\textbf{Problem.} A memory cell is cycled uniformly for a time $t_c$ and then baked for a time $t_R$. Find the threshold shift for (a) one trap level and (b) a flat band of levels. (c) Compare with the general logarithmic law and find the effective delay. (d) Evaluate for $t_c=1$ h and $t_R=100$ h.

\textbf{Premises.} Starting from empty traps, cycling stores electrons at a constant rate; the bake stores none. Each electron raises the threshold voltage equally and escapes independently at a rate $\lambda$ set by its level. Cycling and bake share one temperature, so $\lambda$ is the same in both. The shift $\Delta V>0$ is the fall of the threshold during the bake, and $r=t_R/t_c$.

\textbf{(a) One level.} Let the weight $A$ be the threshold rise that all electrons supplied to the level would cause without escape. During cycling its contribution $v$ obeys
\begin{equation}
\frac{dv}{dt}=\frac{A}{t_c}-\lambda v,\qquad
v(t_c)=A\,\frac{1-e^{-\lambda t_c}}{\lambda t_c}.
\end{equation}
The bake removes the fraction $1-e^{-\lambda t_R}$, so $\Delta V=Aw(\lambda)$ with
\begin{equation}
w(\lambda)=\frac{(1-e^{-\lambda t_c})(1-e^{-\lambda t_R})}{\lambda t_c}.
\end{equation}

\textbf{(b) Flat band.} Since $w<1$, the shift of finitely many levels is bounded by their total weight; unbounded logarithmic growth needs infinitely many. Take a one-parameter band with weight $K$ per unit of $\ln\lambda$:
\begin{equation}
\Delta V=K\int_0^\infty w(\lambda)\,\frac{d\lambda}{\lambda}.
\end{equation}
The integral converges because $w\le\lambda t_R$ and $w\le1/(\lambda t_c)$. Differentiation gives a Frullani integral,
\begin{equation}
\frac{\partial\Delta V}{\partial t_R}
=\frac{K}{t_c}\int_0^\infty\frac{e^{-\lambda t_R}-e^{-\lambda(t_R+t_c)}}{\lambda}\,d\lambda
=\frac{K}{t_c}\ln\left(1+\frac{t_c}{t_R}\right).
\end{equation}
Integrating from $\Delta V=0$ at $t_R=0$ yields
\begin{equation}
\boxed{\Delta V=K\left[\ln\left(1+\frac{t_R}{t_c}\right)+\frac{t_R}{t_c}\ln\left(1+\frac{t_c}{t_R}\right)\right]}
\label{eq:shift}
\end{equation}

\textbf{(c) General statement.} Suppose that charge of age $s$ at the start of the bake relaxes, by whatever mechanism, according to
\begin{equation}
D(s)=K\ln\frac{s+t_R}{s},
\end{equation}
and that contributions add. Uniform cycling spreads the ages evenly over $0<s<t_c$, so
\begin{equation}
\Delta V=\frac1{t_c}\int_0^{t_c}D(s)\,ds=K\left[(1+r)\ln(1+r)-r\ln r\right],
\end{equation}
which equals \eqref{eq:shift}. The band realizes this law, since
\begin{equation}
K\int_0^\infty e^{-\lambda s}\left(1-e^{-\lambda t_R}\right)\frac{d\lambda}{\lambda}=D(s).
\end{equation}

For $r\gg1$,
\begin{equation}
\frac{\Delta V}{K}=\ln r+1+\frac1{2r}+O(r^{-2}),\qquad
\frac{D(t_c/e)}{K}=\ln r+1+\frac1{er}+O(r^{-2}).
\end{equation}
The difference, $K(1/2-1/e)/r$ to leading order, vanishes as $r\to\infty$. The cell then recovers as if all charge had been created at once, a delay $t_c/e$ before the bake. This delay is the geometric mean age:
\begin{equation}
\frac1{t_c}\int_0^{t_c}\ln\frac{s}{t_c}\,ds=-1.
\end{equation}

\textbf{(d) Numbers.} Assume $K=20$ mV for the model cell. Here $r=100$ and $t_c/e=0.368$ h. For a finite version of the band, take seven levels $\lambda_j=10^{-j}/t_c$, $j=-2,\dots,4$, each carrying one decade's weight $K\ln10$.

\begin{center}
\begin{tabular}{lc}
Description & Shift (mV)\\
\hline
Flat band and general law, \eqref{eq:shift} & 112.20\\
Seven levels, $K\ln10\,\sum_j w(\lambda_j)$ & 111.80\\
Single delay, $D(t_c/e)$ & 112.18\\
Arithmetic mean age, $D(t_c/2)$ & 106.07
\end{tabular}
\end{center}

The seven levels fall short of \eqref{eq:shift} by 0.36\%, and the arithmetic mean age by 5.5\%. The delay $t_c/e$ falls short by 0.0262 mV, against the leading-order prediction of 0.0264 mV.

The bake time $t_R$ is varied in the figure for all four descriptions, with $t_c=1$ h and $K=20$ mV held fixed. For $t_R\gg t_c$ the flat-band shift grows as $\ln t_R$ and the single delay $t_c/e$ merges with it, while the arithmetic mean age stays low by an amount that tends to $K(1-\ln2)=6.1$ mV. The seven levels follow the band until $t_R$ nears the lifetime $1/\lambda_4$ of the slowest level, and then saturate as the traps empty.

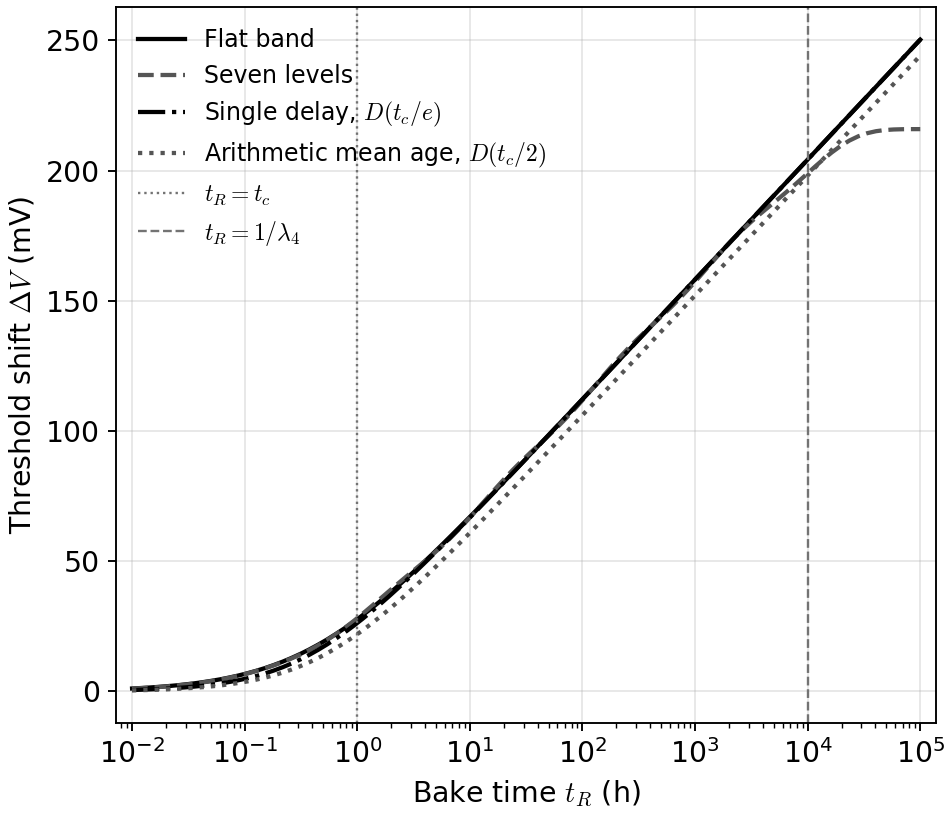

